## Composition drift in a batch-made resist copolymer

A resist copolymer made in a closed batch draws its two monomers from a finite supply. If the growing chains take them up in a proportion different from that of the mixture, the mixture changes, and so does the composition of the polymer formed next. The Meyer–Lowry integral relates this drift to the conversion. It is derived here twice: from the rate equations of the growing ends, and from the statistics of the sequences along the chains.

### Model and statement

Let $n_1$ and $n_2$ be the amounts of unreacted monomers 1 and 2 in a closed, uniformly mixed batch, and let $n=n_1+n_2$. A subscript 0 marks an initial value. The feed fractions and the molar conversion are

$$f_1=\frac{n_1}{n},\qquad f_2=\frac{n_2}{n}=1-f_1,\qquad X=1-\frac{n}{n_0}.$$

"Feed" means the unreacted monomer present at a given moment; nothing is added or withdrawn after the start.

In the terminal model, a chain that ends in a unit of type $i$ adds monomer $j$ irreversibly, with a second-order rate constant $k_{ij}$ that does not depend on the earlier units or on the chain length. The reactivity ratios

$$r_1=\frac{k_{11}}{k_{12}},\qquad r_2=\frac{k_{22}}{k_{21}}$$

are taken to be positive and constant throughout the batch. With the abbreviation $s=2-r_1-r_2$, define

$$\alpha=\frac{r_2}{1-r_2},\qquad \beta=\frac{r_1}{1-r_1},\qquad \gamma=\frac{1-r_1r_2}{(1-r_1)(1-r_2)},\qquad \delta=\frac{1-r_2}{s}. \tag{1}$$

The result to be proved is

$$\boxed{\,1-X=\left(\frac{f_1}{f_{10}}\right)^{\alpha}\left(\frac{f_2}{f_{20}}\right)^{\beta}\left(\frac{f_{10}-\delta}{f_1-\delta}\right)^{\gamma}\,} \tag{2}$$

for $r_1\neq1$, $r_2\neq1$, $s\neq0$, $0<f_{10}<1$ and $f_{10}\neq\delta$.

### First derivation: rate equations and a quadrature

**Composition of the polymer being formed.** Let $R_1$ and $R_2$ be the concentrations of growing radicals that end in units 1 and 2. In a volume $V$ the monomer concentrations are $n_j/V$. Multiplying each rate per unit volume by $V$ gives

$$-\frac{dn_1}{dt}=(k_{11}R_1+k_{21}R_2)\,n_1,\qquad -\frac{dn_2}{dt}=(k_{12}R_1+k_{22}R_2)\,n_2, \tag{3}$$

where monomer consumed in initiation and transfer has been left out.

Adding a like monomer leaves the type of a chain end unchanged, whereas adding an unlike one converts it. The amount of ends of type 1 therefore obeys

$$\frac{d(VR_1)}{dt}=k_{21}R_2n_1-k_{12}R_1n_2+S_1,$$

where $S_1$ is their net rate of production by initiation, termination and transfer. We adopt the quasi-steady, long-chain premise: the accumulation term and $S_1$ are dropped beside each of the two crossover terms. What remains is

$$k_{21}R_2n_1=k_{12}R_1n_2. \tag{4}$$

Eliminating $R_2$ from (3) with (4) gives

$$-\frac{dn_1}{dt}=k_{12}R_1\,(r_1n_1+n_2),\qquad -\frac{dn_2}{dt}=k_{12}R_1\,\frac{n_2}{n_1}\,(n_1+r_2n_2).$$

The mole fraction of units 1 in the polymer being formed is $F_1=dn_1/dn$. The common factor $k_{12}R_1$ cancels from this ratio, which leaves the Mayo–Lewis equation

$$F_1=\frac{r_1f_1^2+f_1f_2}{D},\qquad D=r_1f_1^2+2f_1f_2+r_2f_2^2. \tag{5}$$

The denominator $D$ is positive on the whole interval $0\le f_1\le1$.

**Material balance.** Differentiating $n_1=nf_1$ gives $F_1\,dn=f_1\,dn+n\,df_1$. Since $n=n_0(1-X)$, this is the Skeist equation,

$$\frac{df_1}{d\ln(1-X)}=F_1-f_1. \tag{6}$$

To factor its right-hand side, put it over the denominator $D$ and use $1-f_1=f_2$:

$$D\,(F_1-f_1)=f_1f_2\,(r_1f_1+1-2f_1-r_2f_2)=f_1f_2\,\big[(1-r_2)-sf_1\big].$$

Hence

$$F_1-f_1=-\frac{s\,f_1f_2\,(f_1-\delta)}{D}. \tag{7}$$

This function is smooth on $0\le f_1\le1$. Each of its zeros in that interval is a constant solution of (6), and by the uniqueness theorem for ordinary differential equations no other solution reaches such a zero at finite $\ln(1-X)$. The quantities $f_1$, $f_2$ and $f_1-\delta$ thus keep their initial signs for all $X<1$, and the variables may be separated:

$$\ln(1-X)=\int_{f_{10}}^{f_1}\frac{df}{F_1(f)-f}. \tag{8}$$

**Partial fractions.** By (7), the integrand is a polynomial of at most second degree divided by a cubic with roots $0$, $1$ and $\delta$. Because $s\delta=1-r_2$ and $s(1-\delta)=1-r_1$, the conditions $r_1\neq1$ and $r_2\neq1$ make the three roots distinct. There is then a decomposition

$$-\frac{D(f)}{s\,f(1-f)(f-\delta)}=\frac{A}{f}+\frac{B}{1-f}+\frac{C}{f-\delta}.$$

Each coefficient follows on multiplying by its own denominator and evaluating at the corresponding root. With $D(0)=r_2$ and $D(1)=r_1$,

$$A=\frac{D(0)}{s\delta}=\frac{r_2}{1-r_2}=\alpha,\qquad B=-\frac{D(1)}{s(1-\delta)}=-\frac{r_1}{1-r_1}=-\beta.$$

The third coefficient needs $D(\delta)$. Splitting the middle term of $D$ into two equal halves gives

$$\begin{aligned}s^2D(\delta)&=r_1(1-r_2)^2+2(1-r_1)(1-r_2)+r_2(1-r_1)^2\\&=(1-r_2)\big[r_1(1-r_2)+1-r_1\big]+(1-r_1)\big[1-r_2+r_2(1-r_1)\big]\\&=s\,(1-r_1r_2),\end{aligned}$$

since both square brackets equal $1-r_1r_2$. Therefore

$$C=-\frac{D(\delta)}{s\,\delta(1-\delta)}=-\frac{1-r_1r_2}{(1-r_1)(1-r_2)}=-\gamma.$$

The integrand of (8) is $\alpha/f-\beta/(1-f)-\gamma/(f-\delta)$, and integration term by term yields

$$\ln(1-X)=\alpha\ln\frac{f_1}{f_{10}}+\beta\ln\frac{f_2}{f_{20}}-\gamma\ln\frac{f_1-\delta}{f_{10}-\delta}. \tag{9}$$

Every logarithm has a positive argument, by the sign argument above. Exponentiating (9) gives (2).

### Second derivation: counting runs and finding an invariant

The second route uses neither radical concentrations nor time. It counts the units laid down along the chains and then constructs a combination of the monomer amounts that stays constant.

**Run lengths.** A chain that ends in unit 1 has two competing additions, with weights $k_{11}n_1$ and $k_{12}n_2$, and a chain that ends in unit 2 has the weights $k_{21}n_1$ and $k_{22}n_2$. The probabilities that the next unit is of the other type are

$$p_{12}=\frac{n_2}{r_1n_1+n_2},\qquad p_{21}=\frac{n_1}{n_1+r_2n_2}. \tag{10}$$

Call an unbroken sequence of like units, bounded by unlike ones, a run. Take the feed as constant while one run grows. A run of units 1 has length $m$ if its first unit is followed by $m-1$ like additions and then by one unlike addition. In the terminal model these choices are independent, so the probability of length $m$ is $(1-p_{12})^{m-1}p_{12}$. Summing the differentiated geometric series gives the mean length

$$\ell_1=\sum_{m=1}^{\infty}m\,(1-p_{12})^{m-1}p_{12}=\frac{1}{p_{12}}=1+r_1\frac{n_1}{n_2},$$

and in the same way $\ell_2=1/p_{21}=1+r_2n_2/n_1$.

**Depletion per pair of runs.** Runs of the two kinds alternate, so on any chain their numbers differ by at most one. We take chains with many runs and disregard the runs at their two ends. The polymer then consists of pairs, each made of one run of units 1 and one run of units 2.

Let $N$ be the amount of such pairs formed in the whole batch; it serves as the measure of progress. Suppose that an increment $dN$ can contain many pairs and still leave the feed unchanged to first order. By the law of large numbers it consumes $\ell_1\,dN$ of monomer 1 and $\ell_2\,dN$ of monomer 2:

$$\frac{dn_1}{dN}=-\left(1+r_1\frac{n_1}{n_2}\right),\qquad \frac{dn_2}{dN}=-\left(1+r_2\frac{n_2}{n_1}\right). \tag{11}$$

**Three quantities with related decay rates.** Equations (11) can be written as

$$\frac{dn_1}{dN}=-n_1\left(\frac{1}{n_1}+\frac{r_1}{n_2}\right),\qquad \frac{dn_2}{dN}=-n_2\left(\frac{r_2}{n_1}+\frac{1}{n_2}\right). \tag{12}$$

Each amount decays at a relative rate that is a linear combination of $1/n_1$ and $1/n_2$ with constant coefficients. Three such combinations must be linearly dependent, so a third quantity with this property will supply a conservation law. Consider

$$L=(1-r_1)\,n_1-(1-r_2)\,n_2. \tag{13}$$

From (11),

$$\frac{dL}{dN}=(r_1-r_2)-r_1(1-r_1)\frac{n_1}{n_2}+r_2(1-r_2)\frac{n_2}{n_1}.$$

Writing $r_1-r_2=r_1(1-r_2)-r_2(1-r_1)$ shows that the right-hand side contains $L$ as a factor:

$$\frac{dL}{dN}=-L\left(\frac{r_2}{n_1}+\frac{r_1}{n_2}\right). \tag{14}$$

Now introduce the two integrals

$$u=\int_0^N\frac{dN'}{n_1},\qquad v=\int_0^N\frac{dN'}{n_2},$$

which are finite as long as both monomers remain. In terms of them, (12) and (14) have the solutions

$$n_1=n_{10}\,e^{-(u+r_1v)},\qquad n_2=n_{20}\,e^{-(r_2u+v)},\qquad L=L_0\,e^{-(r_2u+r_1v)}. \tag{15}$$

The last of these shows that $L$ keeps its sign, and that it stays zero if it starts at zero.

**Elimination.** The integrals $u$ and $v$ need not be evaluated, because three relations contain just these two unknowns. For $L_0\neq0$, dividing the first two relations in (15) by the third gives

$$\ln\frac{n_1/n_{10}}{L/L_0}=-(1-r_2)\,u,\qquad \ln\frac{n_2/n_{20}}{L/L_0}=-(1-r_1)\,v. \tag{16}$$

For $r_1\neq1$ and $r_2\neq1$ these fix $u$ and $v$. Inserting them into $\ln(L/L_0)=-r_2u-r_1v$ gives

$$\ln\frac{L}{L_0}=\frac{r_2}{1-r_2}\ln\frac{n_1/n_{10}}{L/L_0}+\frac{r_1}{1-r_1}\ln\frac{n_2/n_{20}}{L/L_0}.$$

The two coefficients are the $\alpha$ and $\beta$ of (1). When the terms in $\ln(L/L_0)$ are collected on the left, their coefficient is

$$1+\alpha+\beta=\frac{(1-r_1)(1-r_2)+r_2(1-r_1)+r_1(1-r_2)}{(1-r_1)(1-r_2)}=\gamma. \tag{17}$$

The conservation law is thus

$$\left(\frac{n_1}{n_{10}}\right)^{\alpha}\left(\frac{n_2}{n_{20}}\right)^{\beta}\left(\frac{L_0}{L}\right)^{\gamma}=1. \tag{18}$$

**Return to fractions.** Substitute $n_i=nf_i$ and $L=n\,[sf_1-(1-r_2)]=ns\,(f_1-\delta)$. Each of the three ratios in (18) contains the factor $n/n_0=1-X$ or its inverse, so that

$$(1-X)^{\alpha+\beta-\gamma}\left(\frac{f_1}{f_{10}}\right)^{\alpha}\left(\frac{f_2}{f_{20}}\right)^{\beta}\left(\frac{f_{10}-\delta}{f_1-\delta}\right)^{\gamma}=1.$$

By (17) the exponent of $1-X$ is $-1$, and (2) follows.

### What each route assumes

**Premises common to both.**

1. The batch is closed, and monomer disappears by propagation alone. This enters the first route in (3) and (6), and the second in (11).
2. The mixture is uniform, so every growing end meets the same ratio $n_1/n_2$.
3. Addition is irreversible, is first order in the monomer, and depends on the chain through its last unit. This fixes the form of (3) and of (10).
4. The reactivity ratios are constant. The first route needs this to integrate the partial fractions with fixed coefficients, and the second to take $r_1$ and $r_2$ outside the integrals $u$ and $v$.

Neither route requires a constant volume, a constant total radical concentration, or constancy of the individual $k_{ij}$ beyond that of their two ratios. Equation (2) correspondingly relates composition to conversion and does not determine the time needed to reach that conversion.

**Premises of the first route.** It describes the growing ends by two concentrations that obey mass-action kinetics, and it imposes the crossover balance (4). The ends must therefore change type at a rate large compared with the rates at which they are created, destroyed or accumulated. It makes no use of the distribution of run lengths. Its algebra requires three distinct finite poles, which is the origin of the conditions $r_1\neq1$, $r_2\neq1$ and $s\neq0$.

**Premises of the second route.** It describes a chain as a Markov sequence with the transition probabilities (10). It requires many runs per chain, a feed that is constant over the growth of one run, and enough runs for mean lengths to replace the random ones. It imposes no steady state on the radicals. Its algebra requires $r_1\neq1$, $r_2\neq1$ and $L_0\neq0$; the condition $s\neq0$ is first needed when $L$ is written in terms of $\delta$.

**How the premises correspond.** The two sides of (4) are the rates at which 2–1 and 1–2 junctions are formed. The first route equates these rates by a kinetic argument. The second equates the numbers of junctions because runs alternate and end runs are disregarded. Indeed, setting $dN/dt=k_{12}R_1n_2$ turns (3) and (4) into (11).

**The excluded cases.** Each case left out of (2) is covered by one of the routes.

If $f_{10}=\delta$, then $L_0=0$, and (15) keeps $L$ at zero. This is the azeotropic feed, for which $F_1=f_1=\delta$ at every conversion.

If $s=0$ with $r_1\neq1$, then $\delta$ is undefined, but (18) still holds. Here $L=(1-r_1)\,n$, and (17) reduces (18) to

$$1-X=\left(\frac{f_1}{f_{10}}\right)^{\alpha}\left(\frac{f_2}{f_{20}}\right)^{\beta}.$$

If $r_2=1$ and $r_1\neq1$, then $L$ is proportional to $n_1$, and the first relation in (16) no longer fixes $u$. In the first route the poles at $0$ and $\delta$ merge. The integrand of (8) becomes $-(f^{-2}+f^{-1})/(1-r_1)-\beta/(1-f)$, which gives

$$\ln(1-X)=\frac{1}{1-r_1}\left(\frac{1}{f_1}-\frac{1}{f_{10}}-\ln\frac{f_1}{f_{10}}\right)+\beta\ln\frac{f_2}{f_{20}}.$$

The case $r_1=1$, $r_2\neq1$ follows by exchanging the indexes. If both ratios equal 1, (5) gives $F_1=f_1$ and there is no drift.

### Drift in a model resist batch

Equations (6) and (7) give the direction of the drift:

$$\frac{df_1}{dX}=\frac{f_1-F_1}{1-X}=\frac{f_1f_2\,\big[(1-r_1)f_1-(1-r_2)f_2\big]}{(1-X)\,D}. \tag{19}$$

The bracket equals $L/n$ and keeps its sign, so $f_1$ changes monotonically and (2) assigns one feed composition to each conversion. If both ratios are below 1, the feed moves away from $\delta$; if both are above 1, it moves toward $\delta$. If $r_1<1<r_2$, the bracket is positive for every feed and $f_1$ rises toward 1. In that case (2) shows that $f_2$ vanishes as $(1-X)^{1/\beta}$ when $X\to1$.

All of monomer 1 that has left the feed is in the polymer. The mean composition of the accumulated polymer, and the variance of $F_1$ over the units polymerized so far, are therefore

$$\bar F_1=\frac{f_{10}-(1-X)f_1}{X},\qquad \sigma^2=\frac{1}{X}\int_0^X\big[F_1(X')-\bar F_1\big]^2\,dX'. \tag{20}$$

The integral is evaluated over the feed fraction, with $dX=(1-X)\,df_1/(f_1-F_1)$ from (19) and with $1-X$ from (2).

Consider a model of a resist polymer for 193 nm exposure, in which monomer 1 stands for methyladamantyl methacrylate and monomer 2 for a lactone methacrylate. The reactivity ratios are assumed to be $r_1$ = 0.6 and $r_2$ = 1.5, so the numbers below belong to the model and not to the real monomer pair. The initial feed is $f_{10}$ = 0.5. Equation (1) gives $\alpha$ = -3.00, $\beta$ = 1.50, $\gamma$ = -0.50 and $\delta$ = 5.00. Since $\delta>1$, no feed is azeotropic. Solving (2) for $f_1$ and applying (5) and (20) gives the following values, with the first row taken as the limit $X\to0$.

| Conversion $X$ | Feed $f_1$ | Instantaneous $F_1$ | Mean $\bar F_1$ | Spread $\sigma$ |
|---|---|---|---|---|
| 0 | 0.500 | 0.390 | 0.390 | 0 |
| 0.25 | 0.532 | 0.420 | 0.404 | 0.009 |
| 0.5 | 0.577 | 0.465 | 0.423 | 0.021 |
| 0.75 | 0.655 | 0.545 | 0.448 | 0.042 |
| 0.9 | 0.752 | 0.653 | 0.472 | 0.067 |
| 0.99 | 0.919 | 0.873 | 0.496 | 0.100 |

The first polymer is poorer in monomer 1 than the initial feed, and the polymer formed at the highest tabulated conversion is richer. By (20) the mean tends to $f_{10}$ as $X\to1$, while the spread grows from row to row. A mean composition that matches the initial feed therefore does not imply a uniform polymer.

How much of the drift does the mean composition conceal? The plot follows $f_1$, $F_1$ and $\bar F_1$ against the conversion for $r_1$ = 0.6, $r_2$ = 1.5 and $f_{10}$ = 0.5. The instantaneous composition stays below the current feed but climbs with it, ever more steeply, to 0.873 at $X$ = 0.99, whereas the mean rises only from 0.390 to 0.496 and remains below the initial feed.

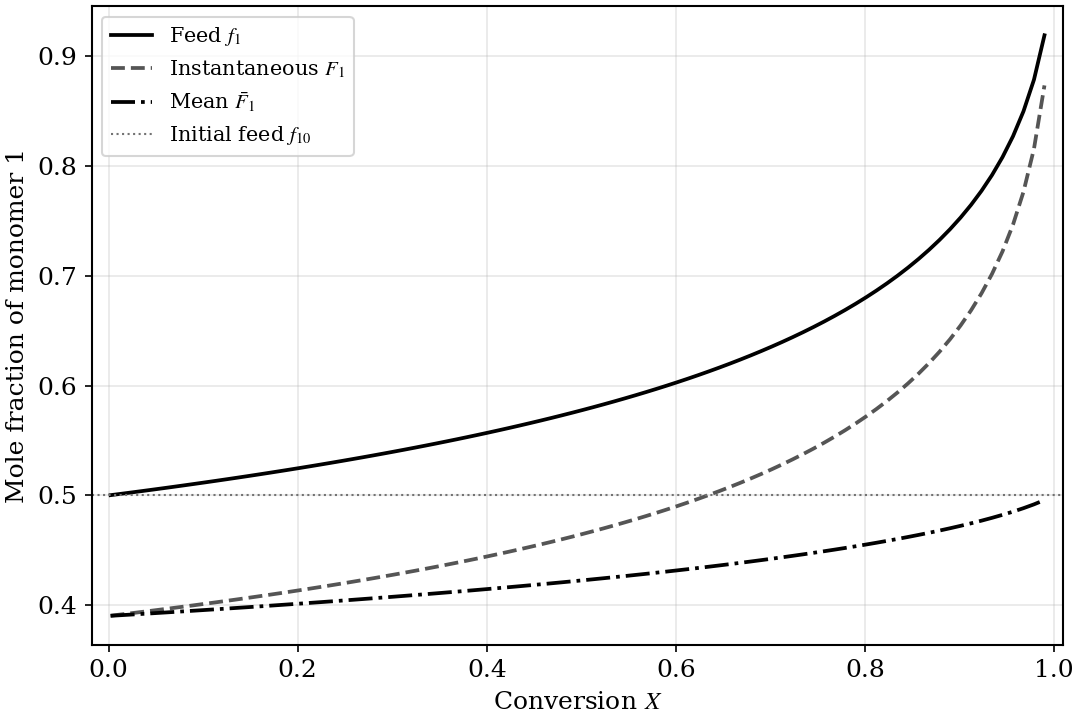

Reading $F_1$ as the expected composition of whole chains takes one premise that neither derivation needed: each chain must be completed within a conversion interval over which the feed is constant. Under that premise, $\sigma$ is the standard deviation of the expected chain composition in the batch, with chains weighted by their numbers of units.

Equation (2) also gives the conversion at which the batch must be stopped to meet a tolerance on $F_1$. With $z=f_1/f_2$ and $\rho=F_1/(1-F_1)$, equation (5) reads $\rho=z(r_1z+1)/(z+r_2)$. This is a quadratic in $z$ with one positive root,

$$z=\frac{\rho-1+\sqrt{(1-\rho)^2+4r_1r_2\rho}}{2r_1}.$$

Let $F_1$ be allowed to rise by 0.05 above its initial value, to 0.440. The corresponding feed is $f_1=z/(1+z)$ = 0.553, and (2) places the end of the model batch at $X$ = 0.377.